# Strain-induced anisotropy of the $\Gamma_6$ electron mass

A cubic zinc-blende layer under tetragonal strain has one electron mass along the tetragonal axis $z$, called $m_\parallel$, and another in the plane, called $m_\perp$. This page derives the difference of their inverses to first order in strain, within the eight-band model.

## Premises and conventions

1. The strain is $e_{xx}=e_{yy}$, $e_{zz}$, with no shear components. Extension is positive. We write $\eta=e_{zz}-e_{xx}$ and $\mathrm{Tr}\,e=2e_{xx}+e_{zz}$.
2. The basis at the zone centre is $S,X,Y,Z$, each with spin up or down. Remote bands are omitted.
3. Energies are electron energies. The unstrained gap is $E_g$ and the spin-orbit splitting is $\Delta$, both positive.
4. The momentum parameter is $P=-i(\hbar/m_0)\langle S|p_x|X\rangle$, taken real, and $E_P=2m_0P^2/\hbar^2$.
5. In coordinates that follow the deformation, the basis functions, and hence $P$, do not change with strain. $\Delta$ does not change either.
6. The wavevector $\mathbf k$ is the actual one in the strained layer. The masses are defined by $1/m=\hbar^{-2}\,\partial^2E/\partial k^2$ at $k=0$.

## Step 1: the coupling in the strained crystal

Let $\mathbf r=(1+e)\mathbf r'$, where the lattice has its unstrained period in $\mathbf r'$. The chain rule gives, to first order,

$$p_i=\sum_j(\delta_{ij}-e_{ij})\,p'_j .$$

A Bloch function $e^{i\mathbf k\cdot\mathbf r}u$ contributes the terms $\hbar^2k^2/2m_0$ and $(\hbar/m_0)\,\mathbf k\cdot\mathbf p$. The first contains no strain. In the second, among the elements that connect $S$ to $X,Y,Z$, the twofold rotations about the cube axes leave only $\langle S|p'_j|j\rangle$ non-zero, and premise 5 gives these elements their unstrained value. Therefore

$$\langle S|H|j\rangle=iP\sum_i(\delta_{ij}-e_{ij})k_i .$$

For $\mathbf k$ along $z$, $S$ couples to $Z$ with strength $iP(1-e_{zz})k$. For $\mathbf k$ along $x$, it couples to $X$ with strength $iP(1-e_{xx})k$. The same rotations survive tetragonal strain, so strain does not mix $S$ with $X,Y,Z$ at $k=0$.

## Step 2: the valence states at the zone centre

Let $\mathbf L$ be the angular momentum with $L=1$ acting on $X,Y,Z$. The Bir–Pikus Hamiltonian, in the sign convention used here, is

$$H_\varepsilon=a_v\,\mathrm{Tr}\,e-3b\sum_i\left(L_i^2-\tfrac13L^2\right)e_{ii}.$$

Since $L_x^2+L_y^2=2-L_z^2$, the second part becomes $-3b\eta\,(L_z^2-\tfrac23)$. With

$$\delta=2b\,(e_{zz}-e_{xx}),$$

it shifts $Z$ by $\delta$, and $X$ and $Y$ by $-\delta/2$.

The hydrostatic part, together with the conduction-edge shift $a_c\,\mathrm{Tr}\,e$, changes the gap to

$$g=E_g+a_g\,\mathrm{Tr}\,e,\qquad a_g=a_c-a_v .$$

We measure energy from the hydrostatically shifted top of the valence band, before $\delta$ acts. The conduction edge then lies at $g$. Spin-orbit coupling is $(\Delta/3)(\mathbf L\cdot\boldsymbol\sigma-1)$, which equals $0$ for $J=3/2$ and $-\Delta$ for $J=1/2$.

Both the strain and the spin-orbit terms commute with $J_z$. Write $|m\rangle$ for the eigenstates of $L_z$, with $|0\rangle=Z$ and $|{\pm1}\rangle=\mp(X\pm iY)/\sqrt2$. The valence Hamiltonian $H_v$ then splits into small blocks:

- $|{+1}\uparrow\rangle$ stands alone, with energy $-\delta/2$.
- $|0\uparrow\rangle$ and $|{+1}\downarrow\rangle$ mix. In this basis

$$g-H_v=\begin{pmatrix} g+\frac{\Delta}{3}-\delta & -\frac{\sqrt2\,\Delta}{3}\\[2pt] -\frac{\sqrt2\,\Delta}{3} & g+\frac{2\Delta}{3}+\frac{\delta}{2}\end{pmatrix}.$$

- The remaining states are the time-reversed partners, with the same matrices up to phases.

The determinant of the two-by-two block is

$$Q=g(g+\Delta)-\tfrac12(g+\Delta)\,\delta-\tfrac12\delta^2 .$$

## Step 3: the two masses

Assume that the conduction edge lies above all valence levels. Second-order perturbation theory in $k$ then requires the diagonal elements of $(g-H_v)^{-1}$ for the orbital that couples to $S$. Call them $G_Z$ and $G_X$. Elements that would connect $S\uparrow$ to $S\downarrow$ vanish for these two directions, because $Z\uparrow$ and $Z\downarrow$ share no value of $J_z$, and neither do $X\uparrow$ and $X\downarrow$. Hence

$$\frac{m_0}{m_\parallel}=1+E_P(1-e_{zz})^2G_Z,\qquad \frac{m_0}{m_\perp}=1+E_P(1-e_{xx})^2G_X .$$

Inverting the block gives

$$G_Z=\frac{g+\frac{2\Delta}{3}+\frac{\delta}{2}}{Q}.$$

For $X\uparrow=(|{-1}\uparrow\rangle-|{+1}\uparrow\rangle)/\sqrt2$, the two components have different $J_z$, so their contributions add without a cross term:

$$G_X=\frac12\left[\frac{1}{g+\frac{\delta}{2}}+\frac{g+\frac{\Delta}{3}-\delta}{Q}\right].$$

## Step 4: expansion in strain

At zero strain $Q=E_g(E_g+\Delta)$, and both elements reduce to

$$G_0=\frac13\left[\frac{2}{E_g}+\frac{1}{E_g+\Delta}\right].$$

The hydrostatic change of $g$ alters $G_Z$ and $G_X$ equally at first order, so it cancels in their difference. For the dependence on $\delta$ we can therefore set $g=E_g$. With $\partial Q/\partial\delta=-(E_g+\Delta)/2$ at $\delta=0$,

$$\frac{\partial G_Z}{\partial\delta}=\frac{1}{2E_g(E_g+\Delta)}+\frac{E_g+\frac{2\Delta}{3}}{2E_g^2(E_g+\Delta)}
=\frac13\left[\frac1{E_g^2}+\frac{2}{E_g(E_g+\Delta)}\right].$$

In the same way,

$$\frac{\partial G_X}{\partial\delta}=\frac12\left[-\frac{1}{2E_g^2}-\frac{1}{E_g(E_g+\Delta)}+\frac{E_g+\frac{\Delta}{3}}{2E_g^2(E_g+\Delta)}\right]=-\frac12\,\frac{\partial G_Z}{\partial\delta}.$$

The level shifts thus contribute $\frac32\,\delta\,\partial G_Z/\partial\delta$ to $G_Z-G_X$. The coupling factors contribute

$$\left[(1-e_{zz})^2-(1-e_{xx})^2\right]G_0=-2\,(e_{zz}-e_{xx})\,G_0$$

to first order. Adding the two parts and multiplying by $E_P$ gives the result:

$$\boxed{\begin{aligned}\frac{m_0}{m_\parallel}-\frac{m_0}{m_\perp}=E_P\Big\{&\frac{\delta}{2}\left[\frac1{E_g^2}+\frac{2}{E_g(E_g+\Delta)}\right]\\&-\frac23\,(e_{zz}-e_{xx})\left[\frac2{E_g}+\frac1{E_g+\Delta}\right]\Big\}\end{aligned}}$$

For $b<0$ and $e_{zz}>e_{xx}$, both terms are negative, so the mass along the axis is the larger one.

Let $m_\Gamma$ be the unstrained mass, with $m_0/m_\Gamma=1+E_PG_0$, and let $A$ be the right-hand side of the boxed result. Since $m_0/m_\parallel-m_0/m_\perp=m_0(m_\perp-m_\parallel)/(m_\parallel m_\perp)$, the fractional mass difference to first order is

$$\frac{m_\parallel-m_\perp}{m_\Gamma}=-\frac{A}{m_0/m_\Gamma}.$$

## Numerical illustration

Consider a model layer labelled $\mathrm{In}_{0.53}\mathrm{Ga}_{0.47}\mathrm{As}$, grown coherently on a (001) substrate. Its relaxed lattice constant exceeds that of the substrate by 1 percent of the layer's own value, so $e_{xx}=-1.00$ percent. The free surface requires $C_{11}e_{zz}+2C_{12}e_{xx}=0$. All material parameters in the table are assumed, so the results belong to this model.

| Assumed parameter | Value |
|---|---|
| $E_g$ | 0.8 eV |
| $\Delta$ | 0.35 eV |
| $E_P$ | 25 eV |
| $b$ | −2 eV |
| $a_g$ | −8 eV |
| $C_{12}/C_{11}$ | 0.5 |

The elastic condition gives $e_{zz}=1.00$ percent, and therefore $\delta=-80.0$ meV. The contributions to the boxed result are:

- level shifts: −3.74
- coupling factors: −1.12
- sum: $m_0/m_\parallel-m_0/m_\perp=-4.86$

The unstrained model has $m_0/m_\Gamma=29.1$. To first order, the mass along the growth axis therefore exceeds the in-plane mass by 16.7 percent of $m_\Gamma$.

The formulas of Step 3, evaluated without expansion and with the hydrostatically shifted gap $g=0.880$ eV, give −4.04 for the same difference of inverse masses. The first-order value is larger in magnitude by 20.3 percent of this unexpanded value.

Step 4, the expansion in strain, is illustrated by plotting the boxed first-order result and the unexpanded difference from Step 3 against the in-plane compression $-e_{xx}$. The material parameters keep their values from the table, and $e_{zz}$ follows from the elastic condition. The curves approach each other at small strain and separate as the compression grows, with the first-order result larger in magnitude.

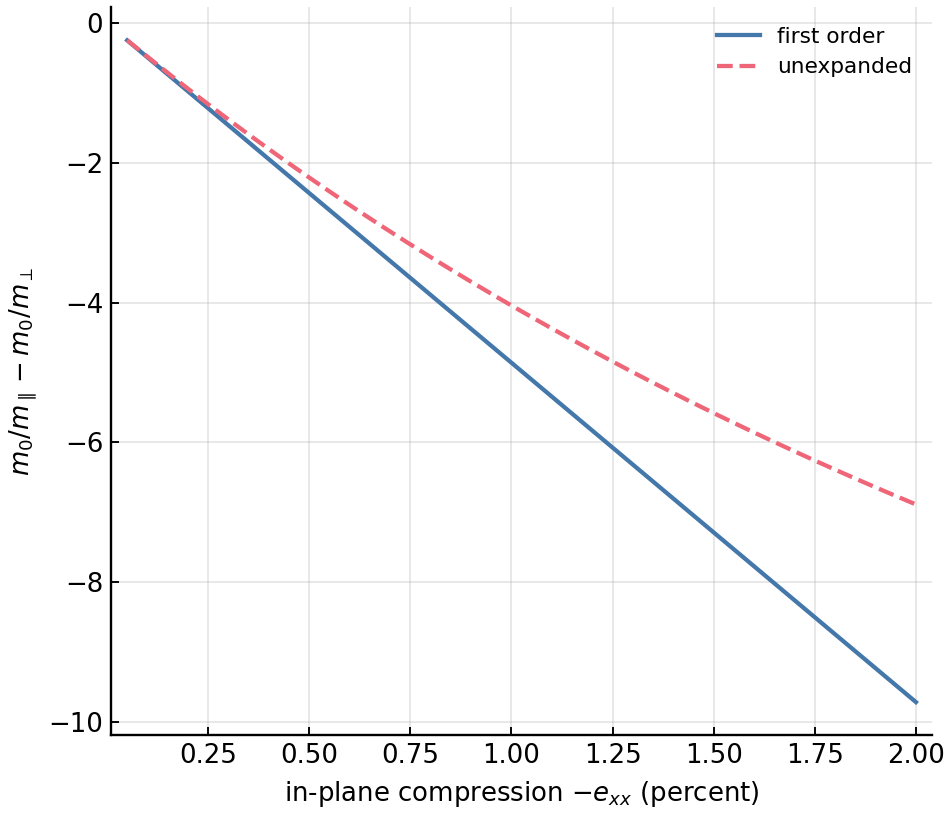

